# The square-lattice Green's function and the van Hove logarithm

## 1. Premises and conventions

A single particle moves on an infinite square lattice whose sites are labelled by pairs of integers $(m,n)$. Each site carries one orbital $|m,n\rangle$. The orbitals are orthonormal, and their common on-site energy is the zero of energy. Nearest neighbours are coupled by the matrix element $-t$, with $t>0$, and all other matrix elements vanish:

$$H|m,n\rangle=-t\,\big(|m+1,n\rangle+|m-1,n\rangle+|m,n+1\rangle+|m,n-1\rangle\big).\tag{1}$$

These premises set the range of validity of the results. Densities of states are counted per site and per spin direction, and wave vectors are measured in units of the inverse lattice constant.

A plane wave with amplitudes $e^{i(mq_x+nq_y)}$ solves the eigenvalue equation of $H$ with the energy

$$\varepsilon(\mathbf q)=-2t(\cos q_x+\cos q_y),\qquad -\pi<q_x,q_y\le\pi,\tag{2}$$

so the spectrum is the band $-4t\le\varepsilon\le4t$. For a complex energy $\zeta$ outside this interval, the Green's function is defined by

$$G(m,n;\zeta)=\langle m,n|(\zeta-H)^{-1}|0,0\rangle .$$

We write $G_{00}$ for $G(0,0;\zeta)$, use the letter $E$ for real energies, and drop the energy argument where it is fixed. Taking matrix elements of $(\zeta-H)(\zeta-H)^{-1}=1$ gives the partial difference equation

$$\zeta G(m,n)+t\big[G(m+1,n)+G(m-1,n)+G(m,n+1)+G(m,n-1)\big]=\delta_{m0}\delta_{n0}.\tag{3}$$

The resolvent is a bounded operator outside the spectrum, so $G$ is square-summable over the lattice and has a Fourier transform. The transformation turns the left side of (3) into multiplication by $\zeta-\varepsilon(\mathbf q)$ and the right side into 1. Dividing and transforming back gives

$$G(m,n;\zeta)=\int_{-\pi}^{\pi}\!\int_{-\pi}^{\pi}\frac{dq_x\,dq_y}{(2\pi)^2}\,\frac{e^{i(mq_x+nq_y)}}{\zeta+2t(\cos q_x+\cos q_y)}.\tag{4}$$

For $\zeta=E+i\eta$ with $\eta>0$, the function $-\pi^{-1}\,\mathrm{Im}\,(\zeta-\varepsilon)^{-1}$ is a Lorentzian in $E$ of unit area and half-width $\eta$, centred on $\varepsilon$. It tends to a delta function as $\eta\to0$, and the density of states is therefore

$$\rho(E)\equiv\int\frac{d^2q}{(2\pi)^2}\,\delta\big(E-\varepsilon(\mathbf q)\big)=-\frac1\pi\,\mathrm{Im}\,G_{00}(E+i0).\tag{5}$$

Shifting both components of $\mathbf q$ by $\pi$ in (4) reverses the sign of $\varepsilon$ and multiplies the numerator by $(-1)^{m+n}$. Hence

$$G(m,n;-\zeta)=-(-1)^{m+n}\,G(m,n;\zeta),\tag{6}$$

and it suffices to work at positive energies.

The complete elliptic integral of the first kind is written as a function of the **modulus** $k$, with $0\le k<1$:

$$K(k)=\int_0^{\pi/2}\frac{d\varphi}{\sqrt{1-k^2\sin^2\varphi}}=\frac\pi2\sum_{j=0}^\infty c_j^2\,k^{2j},\qquad c_j=\frac1{4^j}\binom{2j}{j}=\frac{\Gamma(j+\frac12)}{\sqrt\pi\,j!}.\tag{7}$$

The series follows from the binomial expansion $(1-y)^{-1/2}=\sum_jc_jy^j$ and Wallis's integral $\int_0^{\pi/2}\sin^{2j}\varphi\,d\varphi=\pi c_j/2$.

The Legendre function of the second kind $Q_\nu(z)$ is defined, for $z>1$ and $\nu\ge-\frac12$, by a differential equation and its behaviour as $z\to\infty$:

$$(z^2-1)Q_\nu''+2zQ_\nu'-\nu(\nu+1)Q_\nu=0,\qquad Q_\nu(z)\sim\frac{\sqrt\pi\,\Gamma(\nu+1)}{\Gamma(\nu+\frac32)\,(2z)^{\nu+1}}.\tag{8}$$

The point at infinity is a regular singular point of this equation. A second, independent solution behaves there as $z^\nu$ if $\nu>-\frac12$ and as $z^{-1/2}\ln z$ if $\nu=-\frac12$. The stated asymptotic form therefore selects a unique solution.

## 2. The one-dimensional difference equation

One of the two integrations in (4) can be reduced to the Green's function of a chain. For real $b$, for $E>|b|$ and for integer $l$, define

$$g_l=\frac1{2\pi}\int_{-\pi}^{\pi}\frac{e^{ilv}\,dv}{E+b\cos v}.$$

The identity $2\cos v\,e^{ilv}=e^{i(l+1)v}+e^{i(l-1)v}$ shows that the following combination cancels the denominator:

$$E\,g_l+\frac b2\,(g_{l+1}+g_{l-1})=\frac1{2\pi}\int_{-\pi}^{\pi}e^{ilv}\,dv=\delta_{l0}.\tag{9}$$

Let $b\ne0$. For $l\ge1$ the equation is homogeneous and has constant coefficients, so it is solved by $\lambda^l$ with

$$b\lambda^2+2E\lambda+b=0 .$$

The two roots are real and distinct, and their product is 1, so one has modulus below 1 and the other above. The integral defining $g_l$ is bounded by $1/(E-|b|)$ for all $l$, which excludes the growing solution. The integral is also even in $l$, and hence $g_l=g_0\lambda^{|l|}$ with the smaller root. Equation (9) at $l=0$ then reads $g_0(E+b\lambda)=1$. Since the smaller root satisfies $E+b\lambda=\sqrt{E^2-b^2}$, we obtain

$$g_l=\frac{\lambda^{|l|}}{\sqrt{E^2-b^2}},\qquad \lambda=-\frac{b}{E+\sqrt{E^2-b^2}}.\tag{10}$$

With the convention $\lambda^0=1$, this form includes the case $b=0$, where $g_l=\delta_{l0}/E$.

## 3. Reduction to a single integral

Take $E>4t$ and introduce the variables $u$ and $v$ by $q_x=u+v$ and $q_y=u-v$. The addition theorem for the cosine turns the sum in the dispersion into a product:

$$\cos q_x+\cos q_y=2\cos u\cos v,\qquad mq_x+nq_y=(m+n)u+(m-n)v .$$

The average of a smooth periodic function over the Brillouin zone equals its average over the square $-\pi<u,v\le\pi$. To prove this, consider one Fourier component $e^{i(rq_x+sq_y)}$ with integers $r$ and $s$. It becomes $e^{i(r+s)u}e^{i(r-s)v}$, whose average over the square is 1 for $r=s=0$ and zero otherwise. These are also its averages over the zone, and the Fourier series of a smooth periodic function may be integrated term by term. Equation (4) thus becomes

$$G(m,n)=\int_{-\pi}^{\pi}\frac{du}{2\pi}\,e^{i(m+n)u}\int_{-\pi}^{\pi}\frac{dv}{2\pi}\,\frac{e^{i(m-n)v}}{E+4t\cos u\cos v}.\tag{11}$$

The inner integral is $g_{m-n}$ with $b=4t\cos u$, and the condition $E>|b|$ is met for every $u$ because $E>4t$. We insert (10). The result is even in $u$, so the sine part of the remaining exponential drops out:

$$G(m,n)=\frac1{\pi}\int_{0}^{\pi}\frac{\cos[(m+n)u]\;\lambda(u)^{|m-n|}}{\sqrt{E^2-16t^2\cos^2u}}\,du .\tag{12}$$

Here $\lambda(u)$ is the root given in (10), evaluated at $b=4t\cos u$. On the diagonal $m=n$ the power of $\lambda$ equals 1. The integrand is then symmetric about $u=\pi/2$, and

$$G(n,n)=\frac2\pi\int_0^{\pi/2}\frac{\cos 2nu\;du}{\sqrt{E^2-16t^2\cos^2u}}.\tag{13}$$

## 4. The on-site Green's function

Set $n=0$ in (13), take the factor $E$ out of the square root and substitute $u=\pi/2-\varphi$. The integral becomes that of (7) with modulus $4t/E$:

$$\boxed{\,G_{00}(E)=\frac{2}{\pi E}\,K\!\left(\frac{4t}{E}\right),\qquad E>4t.\,}\tag{14}$$

By (6), $G_{00}$ is odd in $E$ outside the band. The Green's function on the four nearest neighbours follows at once. They are equivalent under the rotations of the square, so (3) at the origin gives $G(1,0)=(1-EG_{00})/4t$.

The series in (7) turns (14) into

$$G_{00}(E)=\sum_{j=0}^\infty\binom{2j}{j}^{2}\frac{t^{2j}}{E^{2j+1}}=\frac1E+\frac{4t^2}{E^3}+\frac{36t^4}{E^5}+\dots\tag{15}$$

The coefficients can be derived independently by counting walks. For $E>4t$ the resolvent has the convergent expansion $\sum_pH^p/E^{p+1}$, and $\langle0,0|H^p|0,0\rangle$ is $(-t)^p$ times the number of closed walks of $p$ steps. Each step changes $m+n$ by $\pm1$ and $m-n$ by $\pm1$, and the four possible steps realise the four combinations of signs. A closed walk on the square lattice is therefore a pair of independent closed walks on a line. There are none for odd $p$ and $\binom{2j}{j}^2$ for $p=2j$, in agreement with (15).

## 5. The diagonal and the Legendre functions

Equation (13) is even in $n$, so we take $n\ge0$. Put $\theta=2u$ and use $2\cos^2u=1+\cos\theta$. The radicand becomes

$$E^2-16t^2\cos^2u=8t^2(z-\cos\theta),\qquad z=\frac{E^2}{8t^2}-1,$$

and $E>4t$ corresponds to $z>1$. Then

$$G(n,n)=\frac{I_n(z)}{2\pi t},\qquad I_n(z)=\frac1{\sqrt2}\int_0^\pi\frac{\cos n\theta\;d\theta}{\sqrt{z-\cos\theta}}.\tag{16}$$

We show that $I_n$ meets both conditions in (8) with $\nu=n-\frac12$.

**The differential equation.** Write $w=z-\cos\theta$ and $f=w^{-1/2}$. The derivatives of $f$ are

$$f_z=-\tfrac12w^{-3/2},\qquad f_{zz}=\tfrac34w^{-5/2},\qquad f_{\theta\theta}=\tfrac34\sin^2\theta\,w^{-5/2}-\tfrac12\cos\theta\,w^{-3/2}.$$

Because $z^2-1+\sin^2\theta=w\,(z+\cos\theta)$, they combine to

$$(z^2-1)f_{zz}+2zf_z+f_{\theta\theta}=\Big[\tfrac34(z+\cos\theta)-z-\tfrac12\cos\theta\Big]w^{-3/2}=-\tfrac14f.\tag{17}$$

Multiply (17) by $\cos n\theta/\sqrt2$ and integrate from 0 to $\pi$. For $z>1$ the function $f$ is smooth, so the derivatives with respect to $z$ can be taken outside the integral. Two integrations by parts turn the term with $f_{\theta\theta}$ into $-n^2I_n$. The boundary terms vanish because $f_\theta$ and $\sin n\theta$ are zero at both ends. The result is

$$(z^2-1)I_n''+2zI_n'-\big(n^2-\tfrac14\big)I_n=0,$$

which is Legendre's equation with $\nu=n-\frac12$, since then $\nu(\nu+1)=n^2-\frac14$.

**The behaviour at infinity.** For $z>1$ the binomial series

$$f=z^{-1/2}\sum_{j=0}^\infty c_j\,\frac{\cos^j\theta}{z^j}$$

converges uniformly in $\theta$ and may be integrated term by term. The power $\cos^j\theta$ is a combination of the functions $\cos l\theta$ with $0\le l\le j$ and with non-negative coefficients. By the orthogonality of the cosines, the terms with $j<n$ contribute nothing to $I_n$, and no term contributes a negative amount. The first surviving term has $j=n$, with $\int_0^\pi\cos n\theta\cos^n\theta\,d\theta=\pi/2^n$. It follows that $I_n>0$ and that, as $z\to\infty$,

$$I_n(z)\sim\frac{\pi c_n}{\sqrt2\;2^n\,z^{n+1/2}}=\frac{\sqrt\pi\,\Gamma(n+\frac12)}{n!\,(2z)^{n+1/2}}.$$

This is the asymptotic form in (8) at $\nu=n-\frac12$. The solution with that form is unique, so $I_n=Q_{n-1/2}$ and

$$\boxed{\,G(n,n)=\frac1{2\pi t}\,Q_{n-1/2}\!\left(\frac{E^2}{8t^2}-1\right),\qquad E>4t,\quad n\ge0.\,}\tag{18}$$

Comparison with (14) at $n=0$ yields the identity $Q_{-1/2}(2/k^2-1)=kK(k)$.

## 6. Recurrence and continued fraction

The diagonal values $D_n=G(n,n)$ obey an ordinary difference equation of their own. Differentiation and the product formulas for sines and cosines give

$$\frac{d}{d\theta}\Big[\sin n\theta\,\sqrt w\Big]=\frac{4nz\cos n\theta-(2n+1)\cos(n+1)\theta-(2n-1)\cos(n-1)\theta}{4\sqrt w}.$$

The integral of the left side from 0 to $\pi$ vanishes. By (16), the integral of the right side then gives

$$(2n+1)D_{n+1}-4nz\,D_n+(2n-1)D_{n-1}=0,\qquad n\ge1.\tag{19}$$

After division by $2n$, the coefficients tend to those of a recurrence with the characteristic equation $\mu^2-2z\mu+1=0$. Its roots are $e^{\pm\kappa}$, where $\cosh\kappa=z$ and $\kappa>0$. These roots have different moduli, and the outer coefficients of (19) do not vanish. The Poincaré–Perron theorem therefore supplies two solutions whose ratios of successive terms tend to $e^{\kappa}$ and to $e^{-\kappa}$.

A solution that contains any part of the first grows without bound, whereas (16) shows that $D_n\le D_0$. Thus $D_n$ is the decaying, or minimal, solution:

$$\lim_{n\to\infty}\frac{D_{n+1}}{D_n}=e^{-\kappa},\qquad \cosh\frac\kappa2=\frac{E}{4t}.\tag{20}$$

The second relation follows from $z+1=2\cosh^2(\kappa/2)$. The decay length along the diagonal, $1/\kappa$ diagonal steps, diverges as $E$ approaches the band edge.

For the ratios $r_n=D_n/D_{n-1}$, equation (19) reads

$$r_n=\frac{2n-1}{4nz-(2n+1)\,r_{n+1}}.$$

By Pincherle's theorem, the continued fraction obtained by iterating this relation converges to the ratio belonging to the minimal solution. Hence

$$\frac{G(1,1)}{G_{00}}=\cfrac{1}{4z-\cfrac{3^2}{8z-\cfrac{5^2}{12z-\cfrac{7^2}{16z-\cdots}}}}.\tag{21}$$

Equations (14), (19) and (21) together determine the whole diagonal.

## 7. Continuation into the band

The density of states (5) requires $G_{00}$ just above the real axis. We write (13) at $n=0$ in the form

$$G_{00}(\zeta)=\frac2\pi\int_0^{\pi/2}\frac{du}{\sqrt{\zeta-b}\,\sqrt{\zeta+b}},\qquad b=4t\cos u,\tag{22}$$

with principal square roots. Both this integral and the integral (4) are analytic in the plane cut along the real axis from $-\infty$ to $4t$. They agree for real $\zeta>4t$, so by the identity theorem they agree throughout the upper half-plane.

Now let $\zeta=E+i\eta$ with $0<E<4t$, and define $x=E/4t$ and $u_0=\arccos x$. Since $|\zeta\pm b|\ge|E\pm b|$, the modulus of the integrand is at most $|E^2-b^2|^{-1/2}$. This bound has an inverse-square-root singularity at $u_0$ and is integrable. By dominated convergence, the limit $\eta\to0$ can be taken under the integral.

For $u>u_0$ we have $b<E$, and the product of the roots tends to $\sqrt{E^2-b^2}$. For $u<u_0$ we have $b>E$, and $\zeta-b$ approaches the negative real axis from above, so that the product tends to $+i\sqrt{b^2-E^2}$. Therefore

$$G_{00}(E+i0)=\frac1{2\pi t}\left[\int_{u_0}^{\pi/2}\frac{du}{\sqrt{x^2-\cos^2u}}-i\int_0^{u_0}\frac{du}{\sqrt{\cos^2u-x^2}}\right].\tag{23}$$

In the first integral substitute $\cos u=x\sin\varphi$. The square root becomes $x\cos\varphi$, and

$$du=-\frac{x\cos\varphi\,d\varphi}{\sqrt{1-x^2\sin^2\varphi}} .$$

As $u$ runs from $u_0$ to $\pi/2$, the angle $\varphi$ runs from $\pi/2$ to 0, so the integral is $K(x)$.

In the second integral introduce the complementary modulus $x'=\sqrt{1-x^2}=\sin u_0$, in terms of which $\cos^2u-x^2=x'^2-\sin^2u$. Substitute $\sin u=x'\sin\varphi$. The square root becomes $x'\cos\varphi$, and

$$du=\frac{x'\cos\varphi\,d\varphi}{\sqrt{1-x'^2\sin^2\varphi}} .$$

Here $\varphi$ runs from 0 to $\pi/2$, so the integral is $K(x')$.

Equation (4) shows that $G_{00}(\zeta^*)=G_{00}(\zeta)^*$. Together with (6), this gives $G_{00}(-E+i0)=-G_{00}(E+i0)^*$: the real part is odd in $E$ and the imaginary part is even. With $x=|E|/4t$ from now on,

$$G_{00}(E+i0)=\frac{\operatorname{sgn}(E)\,K(x)-iK(x')}{2\pi t},\qquad 0<|E|<4t.\tag{24}$$

Inserting (24) in (5) gives the density of states:

$$\boxed{\,\rho(E)=\frac1{2\pi^2t}\,K\!\left(\sqrt{1-\frac{E^2}{16t^2}}\right),\qquad 0<|E|<4t.\,}\tag{25}$$

For $|E|>4t$ the Green's function is real and $\rho$ vanishes.

## 8. The logarithm at the band centre

As $E\to0$ the modulus in (25) tends to 1, so we need $K(x')$ for small $x$. We write $1-x'^2\sin^2\varphi=\cos^2\varphi+x^2\sin^2\varphi$ in (7) and substitute $y=\tan\varphi$:

$$K(x')=\int_0^\infty\frac{dy}{\sqrt{(1+y^2)(1+x^2y^2)}}=2\int_0^{Y}\frac{dy}{\sqrt{(1+y^2)(1+x^2y^2)}},\qquad Y=x^{-1/2}.\tag{26}$$

The second equality holds because the substitution $y\to1/(xy)$ preserves the form of the integral and maps the range $(Y,\infty)$ onto $(0,Y)$.

In the shortened range $x^2y^2\le x$, so the second factor under the root can be expanded uniformly. Taylor's theorem gives

$$(1+x^2y^2)^{-1/2}=1-\tfrac12x^2y^2+R,\qquad 0\le R\le\tfrac38x^4y^4 .$$

Since $\sqrt{1+y^2}\ge y$, the remainder adds to (26) an amount $R_K$ between zero and $\frac34x^4\int_0^Yy^3\,dy=\frac3{16}x^2$. The other two terms lead to elementary integrals:

$$\int_0^Y\frac{dy}{\sqrt{1+y^2}}=\operatorname{arsinh}Y,\qquad \int_0^Y\frac{y^2\,dy}{\sqrt{1+y^2}}=\tfrac12\Big(Y\sqrt{1+Y^2}-\operatorname{arsinh}Y\Big).$$

With $Y\sqrt{1+Y^2}=\sqrt{1+x}/x$, the sum of the three contributions is

$$K(x')=\Big(2+\frac{x^2}{2}\Big)\operatorname{arsinh}Y-\frac x2\sqrt{1+x}+R_K .\tag{27}$$

The logarithmic form of the inverse hyperbolic sine gives

$$2\operatorname{arsinh}Y=\ln\frac4x+2\ln\frac{1+\sqrt{1+x}}2=\ln\frac4x+\frac x2+O(x^2).$$

The terms linear in $x$ cancel in (27), which leaves

$$K(x')=\Big(1+\frac{x^2}4\Big)\ln\frac4x+O(x^2).\tag{28}$$

Since $4/x=16t/|E|$, the density of states near the band centre is

$$\boxed{\,\rho(E)=\frac1{2\pi^2t}\left[\ln\frac{16t}{|E|}+O\!\left(\frac{E^2}{t^2}\ln\frac{t}{|E|}\right)\right].\,}\tag{29}$$

This is the van Hove logarithm. At the same energy the real part in (24) jumps from $-1/4t$ to $+1/4t$, because $K(0)=\pi/2$. The divergence of $\rho$ is integrable. Integrating (29) gives the fraction of all states that lie in a narrow window $|E|<\Delta$:

$$F(\Delta)=\frac{\Delta}{\pi^2t}\left[\ln\frac{16t}{\Delta}+1+O\!\left(\frac{\Delta^2}{t^2}\ln\frac t\Delta\right)\right].\tag{30}$$

The coefficient of the logarithm can be traced to the stationary points of the dispersion. The gradient of (2) vanishes at the minimum $(0,0)$, at the maximum $(\pi,\pi)$ and at the two saddle points $(\pi,0)$ and $(0,\pi)$, both of which have zero energy. Near the first saddle put $\mathbf q=(\pi+p_x,p_y)$, $\alpha=p_y+p_x$ and $\beta=p_y-p_x$. Then

$$\varepsilon=4t\sin\frac\alpha2\,\sin\frac\beta2,\qquad d^2q=\tfrac12\,d\alpha\,d\beta ,$$

and to second order $\varepsilon=t\alpha\beta$. In a patch $|\alpha|,|\beta|<\Lambda$, and for $|E|<t\Lambda^2$, this quadratic form contributes to (5) the amount

$$\frac1{8\pi^2}\iint d\alpha\,d\beta\;\delta(E-t\alpha\beta)=\frac1{4\pi^2t}\int_{|E|/t\Lambda}^{\Lambda}\frac{d\alpha}{\alpha}=\frac1{4\pi^2t}\ln\frac{t\Lambda^2}{|E|}.$$

The lower limit expresses the requirement that the zero of the delta function's argument lie inside the patch, and the two signs of $\alpha$ contribute equally. The second saddle is equivalent to the first by symmetry. Together they account for the whole coefficient $1/2\pi^2t$ in (29). The local calculation leaves the scale inside the logarithm dependent on the cutoff $\Lambda$, and the full result (25) fixes that scale at $16t$.

## 9. The band edges

Just inside either edge let $\delta=4t-|E|$, so that $x'^2=\delta/2t-\delta^2/16t^2$. The series (7) begins as $K(x')=\frac\pi2\big(1+\frac14x'^2+\dots\big)$, and (25) becomes

$$\boxed{\,\rho(E)=\frac1{4\pi t}\left[1+\frac{\delta}{8t}+O\!\left(\frac{\delta^2}{t^2}\right)\right].\,}\tag{31}$$

The density of states thus has a step of height $1/4\pi t$ at each edge. The same height follows from the parabolic form $\varepsilon=-4t+tq^2$ at the minimum. The states within $\delta$ of the bottom fill a disc of area $\pi\delta/t$, which is a fraction $\delta/4\pi t$ of the zone, and the derivative of this fraction with respect to $\delta$ is the step.

Just above the band let $E=4t+\delta$. The modulus $k=4t/E$ in (14) then satisfies $1-k^2=\delta/2t+O(\delta^2/t^2)$. Applying (28), with $\sqrt{1-k^2}$ in the place of $x$, gives

$$G_{00}(4t+\delta)=\frac1{4\pi t}\left[\ln\frac{32t}{\delta}+O\!\left(\frac\delta t\ln\frac t\delta\right)\right].\tag{32}$$

The step in $\rho$ is therefore accompanied by a logarithmic divergence of the real Green's function.

This divergence decides whether a single perturbed site binds a state. Suppose that the on-site energy at the origin is raised by $U>0$. An eigenstate $\psi$ of energy $E_b>4t$ then obeys

$$(E_b-H)|\psi\rangle=U\,\psi(0,0)\,|0,0\rangle ,$$

and applying the resolvent gives $\psi(m,n)=U\psi(0,0)\,G(m,n;E_b)$. A nonzero solution needs $\psi(0,0)\ne0$, so the equation at the origin requires $UG_{00}(E_b)=1$. By (14), this condition is

$$k_bK(k_b)=\frac{2\pi t}{U},\qquad k_b=\frac{4t}{E_b}.\tag{33}$$

The left side increases monotonically from 0 to infinity as $k_b$ goes from 0 to 1. Every $U>0$ therefore produces one bound state above the band. As $U\to0$, equation (32) shows that its distance from the edge is asymptotic to $32t\,e^{-4\pi t/U}$. By (18), its amplitudes along the diagonal are

$$\frac{\psi(n,n)}{\psi(0,0)}=\frac{Q_{n-1/2}(z_b)}{Q_{-1/2}(z_b)},\qquad z_b=\frac{E_b^2}{8t^2}-1.\tag{34}$$

## 10. Illustration: a square lattice of Cl vacancies on Cu(100)

We model an artificial square lattice of vacancies in a chlorine layer on Cu(100) by the Hamiltonian (1). Each vacancy carries one orbital, the array is taken to be infinite, and coupling to the states of the copper is omitted. Energies are measured from the level of a single vacancy. The hopping energy is an assumed parameter, $t$ = 100 meV, so the numbers below are properties of the model.

The band extends 400 meV to either side of the vacancy level. At each edge the density of states jumps by $1/4\pi t$ = 0.796 eV$^{-1}$ per vacancy and spin direction. The logarithm at the centre has the coefficient $1/2\pi^2t$ = 0.507 eV$^{-1}$ and the scale $16t$ = 1.60 eV. In the logarithmic regime, each tenfold reduction of $|E|$ raises $\rho$ by 1.17 eV$^{-1}$.

The table compares the full density of states (25) with the leading term of (29), denoted $\rho_{\log}$.

| $E$ (meV) | $\rho$ (eV$^{-1}$) | $\rho_{\log}$ (eV$^{-1}$) | $1-\rho_{\log}/\rho$ (%) |
|---|---|---|---|
| 5 | 2.922 | 2.922 | 0.0032 |
| 20 | 2.221 | 2.220 | 0.048 |
| 100 | 1.419 | 1.405 | 1.0 |
| 200 | 1.093 | 1.053 | 3.6 |
| 300 | 0.9142 | 0.8480 | 7.2 |

The logarithmic form lies below the full result at each of these energies, and its relative deficit grows with the distance from the saddle energy. A window of half-width $\Delta$ = 20 meV around the centre covers 5.0 % of the bandwidth. According to (30), it contains 11 % of the states.

The expansion about the band centre that led from (25) to (29) is tested over the upper half of the band in the figure, which shows $\rho$ and $\rho_{\log}$ for $t$ = 100 meV; both are even in $E$. The two curves merge in the van Hove divergence as $E\to0$. Toward the edge at 400 meV the logarithm falls increasingly below the full result, which reaches $1/4\pi t$ = 0.796 eV$^{-1}$ and then drops to zero in a step that $\rho_{\log}$ does not describe.

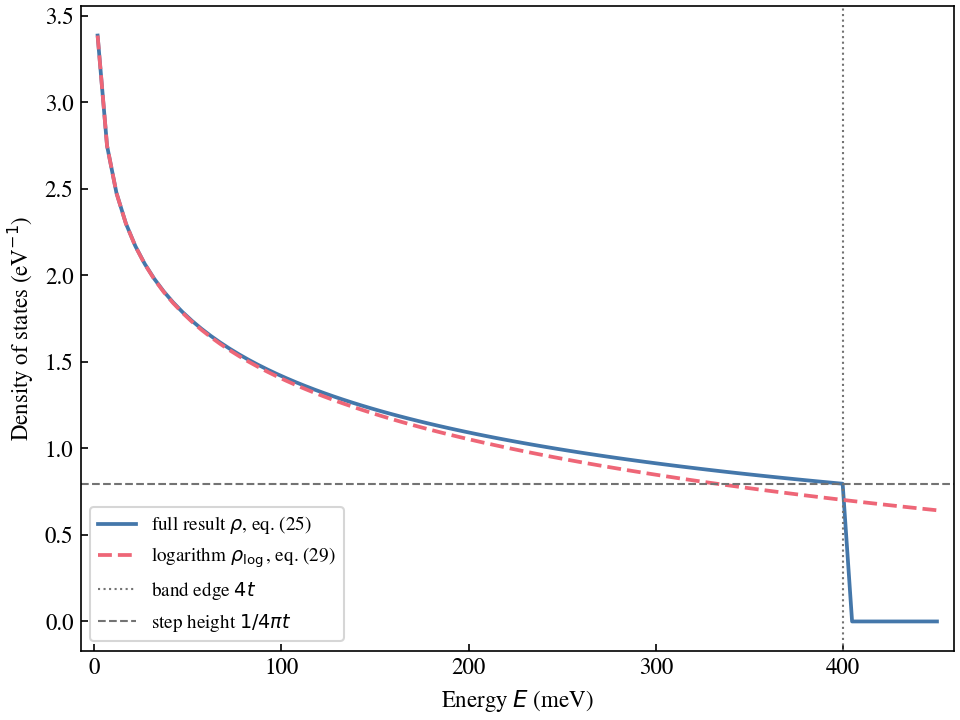

Now let the level of one vacancy be raised by an assumed $U$ = 300 meV. The root of (33) is $k_b$ = 0.9066, which places the bound state at $E_b$ = 441.2 meV, or 41.2 meV above the upper band edge. The argument of the Legendre functions is $z_b$ = 1.433. Equation (34), evaluated with the integral in (16), gives the relative amplitudes 0.208, 0.0638 and 0.0217 on the vacancies $(1,1)$, $(2,2)$ and $(3,3)$. The ratios of successive diagonal amplitudes, starting from the perturbed vacancy, are 0.208, 0.307 and 0.340. They rise toward the limit given by (20), $e^{-\kappa}$ = 0.406, which corresponds to a decay length of 1.11 diagonal steps.